Dear colleague,

Configuration interaction with double excitations (CID) gives two non-interacting molecules an energy that differs from the sum of their separate CID energies. I will derive the leading term of this size-consistency error, trace it to the normalisation of the wavefunction, and evaluate it for a model of the benzene π system made of three separated ethylene units.

## Premises

1. The nuclei are fixed. The electronic Hamiltonian $H$ is spin-free and acts in a finite basis of real orthonormal orbitals.
2. The reference $\Phi_0$ is a closed-shell Hartree–Fock determinant in canonical orbitals. Every virtual orbital energy lies above every occupied one.
3. Orders are counted in the Møller–Plesset partition $H(\lambda)=F+\lambda V$, where $F$ is the sum of the one-electron Fock operators and $V=H-F$. The physical Hamiltonian has $\lambda=1$.
4. The fragments A and B do not interact. Each orbital belongs to one fragment, $H(\lambda)=H_A(\lambda)+H_B(\lambda)$, and $\Phi_0$ is the antisymmetrised product of the two closed-shell fragment references.

I measure energies from $\langle\Phi_0|H(\lambda)|\Phi_0\rangle$, so the symbol $E$ stands for the CID correlation energy. By premise 4 the subtracted reference energy is additive. The error of the total energy is therefore

$$\delta=E(AB)-E(A)-E(B).$$

## The CID equations

Let $\Phi_\mu$ be the determinant in which two electrons are promoted from the occupied spin orbitals $i,j$ to the virtual ones $r,s$. In intermediate normalisation, $\langle\Phi_0|\Psi\rangle=1$, the CID wavefunction is

$$\Psi=\Phi_0+\sum_\mu c_\mu\Phi_\mu .$$

With orbital energies $\varepsilon$, define a diagonal matrix $\Omega$, a vector $b$ and a symmetric matrix $W$:

$$\Omega_\mu=\varepsilon_r+\varepsilon_s-\varepsilon_i-\varepsilon_j>0,\qquad b_\mu=\langle\Phi_\mu|V|\Phi_0\rangle,$$

$$W_{\mu\nu}=\langle\Phi_\mu|V|\Phi_\nu\rangle-\delta_{\mu\nu}\langle\Phi_0|V|\Phi_0\rangle .$$

The operator $F$ is diagonal in the determinants and supplies $\Omega$. Projecting the Schrödinger equation on $\Phi_0$ and on each $\Phi_\mu$ then gives

$$E=\lambda\,b^{T}c,\tag{1}$$

$$(\Omega+\lambda W)\,c+\lambda b=E\,c.\tag{2}$$

At $\lambda=0$ the roots of this eigenvalue problem are zero and the positive numbers $\Omega_\mu$, so the lowest root is non-degenerate. A non-degenerate eigenvalue of a symmetric matrix that is linear in $\lambda$ is analytic in $\lambda$, as is its eigenvector. For sufficiently small $\lambda$ we may thus write

$$c=\lambda c_1+\lambda^2c_2+\lambda^3c_3+\dots,\qquad E=\lambda^2E_2+\lambda^3E_3+\lambda^4E_4+\dots$$

The energy starts at second order because Eq. (1) gives $E_{n+1}=b^Tc_n$.

## Expansion to fourth order

Collecting the powers $\lambda$, $\lambda^2$ and $\lambda^3$ in Eq. (2) yields

$$\Omega c_1=-b,\qquad \Omega c_2=-Wc_1,\qquad \Omega c_3=-Wc_2+E_2c_1.\tag{3}$$

The product $Ec$ first enters in the third of these equations. The first equation turns $E_{n+1}=b^Tc_n$ into $E_{n+1}=-c_1^T\Omega c_n$. Inserting $n=1,2,3$ and using Eq. (3), we find

$$E_2=-c_1^T\Omega c_1,\qquad E_3=c_1^TWc_1,\qquad E_4=c_1^TWc_2-E_2\,c_1^Tc_1 .$$

Since $W$ is symmetric, the second of Eqs. (3) gives $c_1^TW=-c_2^T\Omega$. Introduce the first-order wavefunction $\Psi_1=\sum_\mu c_{1\mu}\Phi_\mu$ and its squared norm,

$$S=\langle\Psi_1|\Psi_1\rangle=c_1^Tc_1=\sum_\mu\frac{b_\mu^2}{\Omega_\mu^2}.$$

The fourth-order CID energy becomes

$$E_4=L-E_2S,\qquad L=-c_2^T\Omega c_2 .\tag{4}$$

Whenever $b\neq0$, the positivity of $\Omega$ makes $E_2<0$ and $S>0$, so the term $-E_2S$ raises the energy.

You can see why $-E_2S$ is called the renormalisation term by taking the energy expectation value of $\Phi_0+\lambda\Psi_1$. Its numerator is $2\lambda^2b^Tc_1+\lambda^2c_1^T\Omega c_1+\lambda^3c_1^TWc_1$, and its denominator is the squared norm $1+\lambda^2S$. The quotient is

$$\frac{\lambda^2E_2+\lambda^3E_3}{1+\lambda^2S}=\lambda^2E_2+\lambda^3E_3-\lambda^4E_2S+O(\lambda^5),$$

in which the fourth-order term comes from the norm.

## Two separated fragments

The double excitations of AB fall into four classes: doubles on A, doubles on B, products of a single excitation on each fragment, and determinants with electrons transferred between the fragments. The last class does not couple to the reference or to the other classes, because $H_A+H_B$ conserves the electron number of each fragment.

For the remaining determinants, write $XY$ for the product of a determinant $X$ on A and a determinant $Y$ on B. Orthonormality gives

$$\langle XY|H|X'Y'\rangle=\langle X|H_A|X'\rangle\,\delta_{YY'}+\delta_{XX'}\,\langle Y|H_B|Y'\rangle\tag{5}$$

at every $\lambda$. The element vanishes when both factors differ. A product of two singles differs in both factors from the reference and from a double on either fragment, so it decouples too. A double on A likewise does not couple to a double on B.

Between two doubles on A, the last term of Eq. (5) is diagonal and equals the reference energy of B, which our choice of energy zero removes. The same holds with A and B exchanged. In the space that couples to $\Phi_0$, the matrices $\Omega$ and $W$ are therefore block diagonal, with the blocks of the isolated fragments, and $b=(b^A,b^B)$.

The first two of Eqs. (3) now separate, giving $c_1=(c_1^A,c_1^B)$ and $c_2=(c_2^A,c_2^B)$. Each of $E_2$, $E_3$, $L$ and $S$ is a quadratic form in one of these vectors with a block-diagonal matrix, so each is the sum of its fragment values. The renormalisation term is a product of two such sums:

$$-E_2S=-(E_2^A+E_2^B)(S^A+S^B).$$

Subtracting the fragment terms $-E_2^AS^A$ and $-E_2^BS^B$ leaves the cross terms. The second and third orders cancel in $\delta$, and we obtain

$$\boxed{\;\delta=\lambda^4\delta_4+O(\lambda^5),\qquad \delta_4=-\left(E_2^AS^B+E_2^BS^A\right)\;}\tag{6}$$

If $b^A$ and $b^B$ are both non-zero, then $\delta_4>0$. For sufficiently small $\lambda$, CID thus places the combined system above the sum of its parts. The block argument carries over to any number of fragments, with one term $-E_2^AS^B$ for each ordered pair of different fragments.

## The configurations that cancel the error

Add to the CID space the products $\Phi_\mu^A\Phi_\nu^B$ of a double on A and a double on B, which are quadruple excitations of AB. By Eq. (5), the Hamiltonian in the enlarged coupled space is the sum of the two fragment CID matrices, each acting on its own factor. Its lowest eigenvalue is $E(A)+E(B)$, and its eigenvector is the product of the fragment eigenvectors.

The quadruple $\Phi_\mu^A\Phi_\nu^B$ consequently has the leading coefficient $\lambda^2c_{1\mu}^Ac_{1\nu}^B$. It couples to the double $\mu$ on A through $\lambda b_\nu^B$. Summing over $\nu$ adds $\lambda^3E_2^Bc_{1\mu}^A$ to the left side of Eq. (2), so the third-order equation on A reads

$$\Omega^Ac_3^A+W^Ac_2^A+E_2^Bc_1^A=(E_2^A+E_2^B)\,c_1^A .$$

The two terms containing $E_2^B$ cancel, and the equation of the isolated fragment is recovered. CID keeps the term on the right and lacks the one on the left. The uncancelled $E_2^Bc_1^A$ contributes $-E_2^BS^A$ to $E_4$, and the equation on B contributes $-E_2^AS^B$, which together make up Eq. (6).

## Identical two-electron units

Take $N$ identical units, each with two electrons and two orbitals: an occupied orbital $g$, even under inversion, and a virtual orbital $u$, which is odd. Minimal-basis H₂ is such a unit. Its single excitations are odd and do not mix with the reference, so CID for one unit coincides with full configuration interaction.

Each unit has one double excitation, $g^2\to u^2$. Its coupling to the reference is the exchange integral $K=(gu|gu)$, in chemists' notation. I define $\Delta=\varepsilon_u-\varepsilon_g$ as the orbital gap, so that $\Omega=2\Delta$, and call the single element of $W$ simply $w$. The second-order energy and the squared norm per unit are

$$e_2=-\frac{K^2}{2\Delta},\qquad s=\frac{K^2}{4\Delta^2}.$$

There are $N(N-1)$ ordered pairs of units, and hence

$$\delta_4=-N(N-1)\,e_2s=\frac{N(N-1)K^4}{8\Delta^3}.\tag{7}$$

We can check this by solving the CID equations in closed form. All units share one coefficient $c$, so Eqs. (1) and (2) become $E=\lambda NKc$ and $(2\Delta+\lambda w)c+\lambda K=Ec$. Eliminating $c$ gives $E(E-2d)=N\lambda^2K^2$, where $d=\Delta+\lambda w/2$. The lower root is

$$E(N)=d-\sqrt{d^2+N\lambda^2K^2}.\tag{8}$$

For $d>0$ and $N\lambda^2K^2<d^2$, the binomial series converges and gives

$$E(N)-NE(1)=\frac{N(N-1)\lambda^4K^4}{8d^3}-\frac{N(N^2-1)\lambda^6K^6}{16d^5}+\dots\tag{9}$$

Since $d=\Delta+O(\lambda)$, the coefficient of $\lambda^4$ reproduces Eq. (7).

## Benzene as three separated ethylene units

Divide the six π electrons among the three double bonds of one Kekulé structure, and set all hopping and interaction between the bonds to zero. Describe each ethylene unit by two orthonormal carbon $p$ orbitals with site energy zero, hopping element $-t$ and on-site repulsion $U$. All other two-electron integrals are set to zero. I assume the model parameters $t$ = 2.5 eV and $U$ = 3 eV, so the numbers below belong to this model.

The orbitals $g,u=(p_1\pm p_2)/\sqrt2$ have one-electron energies $\mp t$. Their Coulomb integrals $J_{gg}$, $J_{uu}$, $J_{gu}$ and their exchange integral $K$ all equal $U/2$. The orbital energies are then

$$\varepsilon_g=-t+J_{gg}=-t+\frac U2,\qquad \varepsilon_u=t+2J_{gu}-K=t+\frac U2,$$

so $\Delta=2t$. The determinants $g^2$ and $u^2$ have energies $\mp2t+U/2$. Their difference, $2\Delta+w$, equals $4t$, which gives $w=0$ and $d=\Delta$.

The parameters give $K$ = 1.50 eV and $\Delta$ = 5 eV, and therefore $e_2$ = −0.225 eV and $s$ = 0.0225. With $N$ = 3 and $\lambda=1$, the ratio $NK^2/\Delta^2$ is 0.270, which is below one, so the series (9) converges.

The renormalisation term of the three units together is $-9e_2s$ = 45.6 meV. Three separate calculations contain $-3e_2s$ = 15.2 meV of it. The remainder is the leading error, $\delta_4=-6e_2s$ = 30.4 meV. The closed form (8) gives the following energies.

| Quantity | Value (eV) |
|---|---|
| Correlation energy of one unit, $E(1)$ | -0.2202 |
| Sum over three separate units, $3E(1)$ | -0.6605 |
| CID for the three units together, $E(3)$ | -0.6347 |

The full error $E(3)-3E(1)$ is 25.7 meV. The fourth-order value lies above it, and adding the sixth-order term of Eq. (9), −5.47 meV, gives 24.9 meV, which lies below it. If you treat the three units in one CID calculation, you therefore lose 3.9 % of the model's π correlation energy, although the units do not interact.

The full error stays between the fourth-order value and the sum through sixth order when all three are plotted against $U$, with $t$ = 2.5 eV, $N$ = 3 and $\lambda=1$ held fixed. At weak repulsion the curves rise together as $U^4$, following Eq. (7). They are still close at the assumed $U$ = 3 eV, but lie far apart by $U$ = 5.77 eV, where $NK^2=\Delta^2$ and the series (9) reaches its limit of convergence.

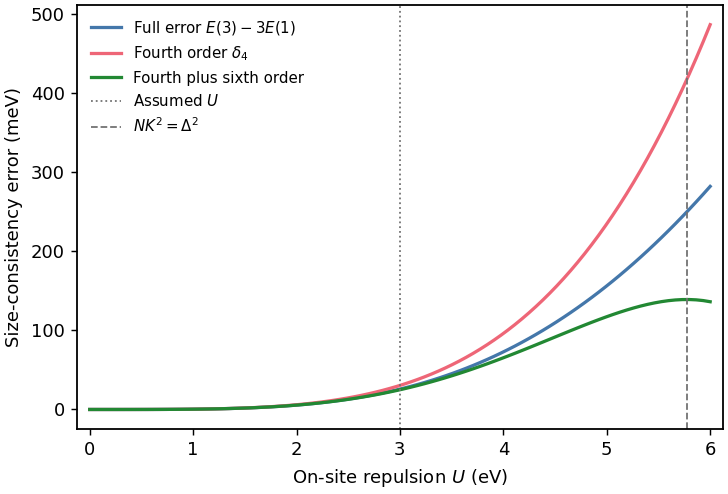

With best regards